UNIVERSAL THOMAS–FERMI EQUATION AND ITS INITIAL SLOPE

1. Statement

For a neutral atom of nuclear charge Z in Thomas–Fermi theory, write the effective potential energy of an electron as

v(r) = −Z φ(x)/r, r = b x, b = ½(3π/4)^(2/3) Z^(−1/3) = 0.8853 Z^(−1/3).

Then φ is the same function for every Z. It solves

φ″ = φ^(3/2)/x^(1/2), φ(0) = 1, φ(∞) = 0, (1)

and near the nucleus

φ = 1 − Bx + (4/3)x^(3/2) + O(x^(5/2)), B = 1.5881. (2)

The electrons therefore give an electron at the nucleus the potential energy

v_H(0) = ZB/b = 1.794 Z^(4/3) hartree. (3)

To first order, this is also the leading large-Z upward shift of the K level (section 7).

2. Premises and conventions

Atomic units are used: lengths in bohr, energies in hartree. The atom is isolated, nonrelativistic and not spin-polarised, with a point nucleus and Z electrons. A prime on φ means d/dx. The energy functional of the density n is

E[n] = (3/10)(3π²)^(2/3) ∫n^(5/3) d³r − Z∫(n/r) d³r + ½∬ n(r)n(r′)/|r−r′| d³r d³r′,

with n ≥ 0 and ∫n d³r = Z. By the Lieb–Simon theorem it has a unique minimising density. Rotating this density leaves E unchanged, so by uniqueness it is spherical.

Let v_H be the potential energy due to the electrons, and v = −Z/r + v_H. Varying n at fixed electron number, with multiplier μ, gives

½(3π²n)^(2/3) = μ − v where v < μ, and n = 0 elsewhere. (4)

3. Proof of the universal equation

Boundary values. For a spherical density,

r v_H(r) = ∫₀^∞ 4πr′² n(r′) min(1, r/r′) dr′.

The integrand is bounded by 4πr′²n, whose integral is Z. By dominated convergence r v_H tends to 0 as r → 0 and to Z as r → ∞. Since Zφ = −r v = Z − r v_H, this gives φ(0) = 1 and φ(∞) = 0. It also shows that v → 0 at infinity.

Chemical potential. If μ were positive, (4) would give a density with a positive limit at infinity, hence infinitely many electrons. If μ were negative, n would vanish beyond some smallest radius R, because v → 0 > μ. Outside R the enclosed charge is zero, so v(R) = 0. But points with v < μ lie arbitrarily close to R, so continuity requires v(R) ≤ μ < 0, a contradiction. Hence μ = 0, and

n = (−2v)^(3/2)/(3π²) where v < 0, and n = 0 elsewhere. (5)

Poisson equation. The repulsion obeys ∇²v_H = 4π × (−n), and −Z/r has zero Laplacian for r > 0. For a spherical function ∇²v = (1/r) d²(rv)/dr². With rv = −Zφ,

(Z/r) d²φ/dr² = 4πn. (6)

The right side is not negative, so φ is convex. A convex function that tends to 0 at infinity cannot increase anywhere, so φ is nonincreasing and 0 ≤ φ ≤ 1. Thus (5) reads n = (2Zφ/r)^(3/2)/(3π²) at all r > 0, and (6) becomes

d²φ/dr² = [8√2/(3π)] Z^(1/2) φ^(3/2)/r^(1/2).

Scaling. Setting r = bx multiplies the coefficient by b^(3/2):

φ″ = [8√2/(3π)] Z^(1/2) b^(3/2) φ^(3/2)/x^(1/2).

The coefficient is 1 when b = [3π/(8√2)]^(2/3) Z^(−1/3) = ½(3π/4)^(2/3) Z^(−1/3). This is (1).

Universality. Suppose φ₁ and φ₂ both solve (1), and let d = φ₁ − φ₂. Then d vanishes at 0 and at infinity. If d were positive somewhere, it would have a positive maximum, where d″ ≤ 0. But φ₁ > φ₂ there makes d″ > 0. Exchanging the two functions excludes negative values. So (1) has one solution, and since it does not contain Z, φ is the same for all Z.

4. Proof of the expansion at the nucleus

Because 0 ≤ φ ≤ 1, φ″ ≤ x^(−1/2), which is integrable at x = 0. So φ′ has a finite limit there, called −B, and

φ′(x) = −B + ∫₀^x φ(t)^(3/2) t^(−1/2) dt. (7)

Since φ′ is bounded near 0, φ^(3/2) = 1 + O(x). Hence φ′ = −B + 2x^(1/2) + O(x^(3/2)), and one more integration gives (2).

Two inequalities for all x follow as well. Convexity gives φ ≥ 1 − Bx. Using φ ≤ 1 in (7) and integrating gives φ ≤ 1 − Bx + (4/3)x^(3/2). Together,

Bx − (4/3)x^(3/2) ≤ 1 − φ ≤ Bx. (8)

5. Proof of the value of B

The number B is fixed by the condition at infinity. It is enclosed here between two integrals.

Integral identities. Define

K = ∫₀^∞ φ′² dx, P = ∫₀^∞ φ^(5/2) x^(−1/2) dx.

As φ is convex and nonincreasing, (x/2)|φ′(x)| ≤ φ(x/2) − φ(x), which tends to 0. So xφ′ → 0 and φ′ → 0 at infinity. By (1), (φφ′)′ = φ′² + φ^(5/2)x^(−1/2). Integration gives

K + P = B, (9)

so both integrals are finite. Equation (1) also gives

d/dx [½xφ′² − (2/5)x^(1/2)φ^(5/2)] = ½φ′² − (1/5)φ^(5/2)x^(−1/2).

The bracket vanishes at x = 0. At infinity its first term vanishes because xφ′ and φ′ do. For the second term, φ is nonincreasing, so ½x^(1/2)φ(x)^(5/2) is at most the part of P between x/2 and x, which tends to 0. Hence K = (2/5)P, and with (9)

K = 2B/7, P = 5B/7. (10)

One inequality for both bounds. Let ψ ≥ 0 satisfy ψ(0) = 1 and ψ(∞) = 0. Let ω ≥ 0 be another function, and set

p(x) = −∫_x^∞ ω^(3/2) t^(−1/2) dt,

so that p′ = ω^(3/2)x^(−1/2) and p(∞) = 0. All integrals below are taken to be finite. From (ψ′ − p)² ≥ 0 and Young's inequality with exponents 5/2 and 5/3,

½ψ′² ≥ pψ′ − ½p²,
(2/5)ψ^(5/2) ≥ ω^(3/2)ψ − (3/5)ω^(5/2).

Divide the second line by x^(1/2), add the first and integrate. The terms pψ′ + p′ψ form the derivative of pψ and contribute −p(0). Therefore J[ψ] ≥ G[ω], where

J[ψ] = ∫₀^∞ [½ψ′² + (2/5)ψ^(5/2)x^(−1/2)] dx,
G[ω] = −p(0) − ½∫₀^∞ p² dx − (3/5)∫₀^∞ ω^(5/2)x^(−1/2) dx.

For ψ = φ, (10) gives J[φ] = K/2 + 2P/5 = 3B/7. For ω = φ one has p = φ′, so G[φ] = B − K/2 − 3P/5 = 3B/7. Inserting φ on one side at a time yields

(7/3) G[ω] ≤ B ≤ (7/3) J[ψ]. (11)

Evaluation. Take ψ = ω = g², with s = x^(1/2) and

g = (1 + a₁s + b₂s²)/(1 + a₁s + c₂s² + c₃s³ + c₄s⁴ + c₅s⁵).

The coefficients are assumed: a₁ = 1.81, b₂ = 0.601, c₂ = 1.395, c₃ = 0.771, c₄ = 0.215, c₅ = 0.048. They are positive, so g is positive and g² falls off as x^(−3), which makes all integrals in (11) finite. The choice affects the distance between the bounds, not their validity. Numerical integration gives 1.5881 for the lower bound and 1.5881 for the upper bound, to five figures. This proves the value of B in (2).

The function φ near the nucleus, represented by g² with the coefficients above, is plotted against x together with the two bounds on φ from (8), drawn for B = 1.5881. All three curves leave φ = 1 with the same slope −B. Farther out g² runs between the bounds, and the curve with the x^(3/2) term stays much closer to it than the straight line does.

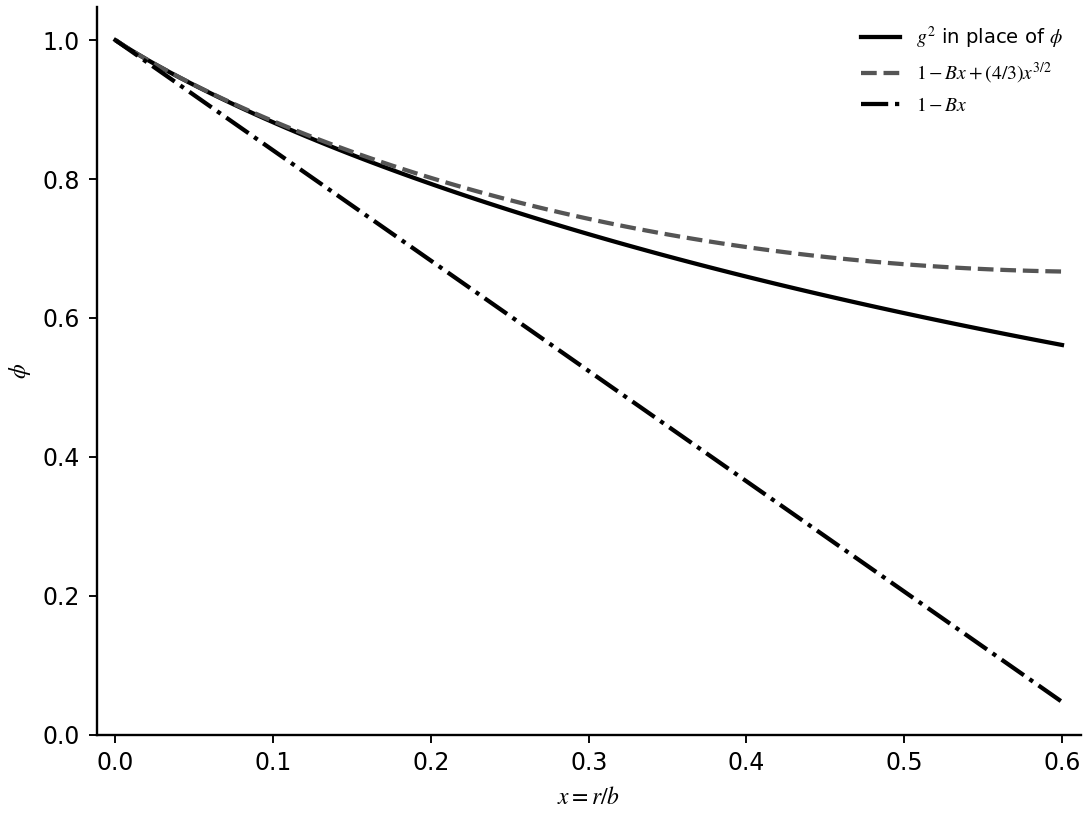

6. Proof of the potential at the nucleus

From v = −Zφ/r,

v_H(r) = v + Z/r = (Z/b)(1 − φ)/x.

By (2) the limit x → 0 is ZB/b. Inserting b gives

v_H(0) = 2B(3π/4)^(−2/3) Z^(4/3),

which is (3). The sign is positive because the electrons repel the one at the nucleus.

7. Consequence for the K level

Treat v_H as a first-order perturbation of a 1s electron bound by the bare nucleus. The unperturbed energy is −Z²/2 and the orbital density is (Z³/π)e^(−2Zr). The screening shift is Δ = ⟨v_H⟩. Here v_H is the repulsion of the whole Thomas–Fermi cloud of Z electrons.

Inequality (8) gives

(Z/b)[B − (4/3)⟨x^(1/2)⟩] ≤ Δ ≤ ZB/b.

The average needed is

⟨r^(1/2)⟩ = 4Z³ ∫₀^∞ r^(5/2) e^(−2Zr) dr = 15√π/[16(2Z)^(1/2)].

Since ⟨x^(1/2)⟩ = ⟨r^(1/2)⟩/b^(1/2),

v_H(0) {1 − 5√π/[4B(2Zb)^(1/2)]} ≤ Δ ≤ v_H(0). (12)

The product Zb grows as Z^(2/3), so the second term in braces falls as Z^(−1/3). Hence Δ/v_H(0) → 1 as Z → ∞.

8. Numerical illustration: K levels of iron and copper

Iron has Z = 26, and the wiring metal copper has Z = 29. Each is treated as an isolated atom under the premises above. The scaling lengths are b = 0.299 bohr for iron and 0.288 bohr for copper. Energies in keV:

Quantity | iron | copper
Bare-nucleus binding, Z²/2 | 9.20 | 11.4
Electron repulsion at the nucleus, v_H(0) | 3.76 | 4.35
Lower bound on Δ from (12) | 2.43 | 2.86
Δ computed with g² in place of φ | 2.53 | 2.97

For iron, the model's first-order screening shift thus lies between 2.43 and 3.76 keV upward. The value at the nucleus is the upper limit, because the 1s electron also samples radii where v_H is smaller.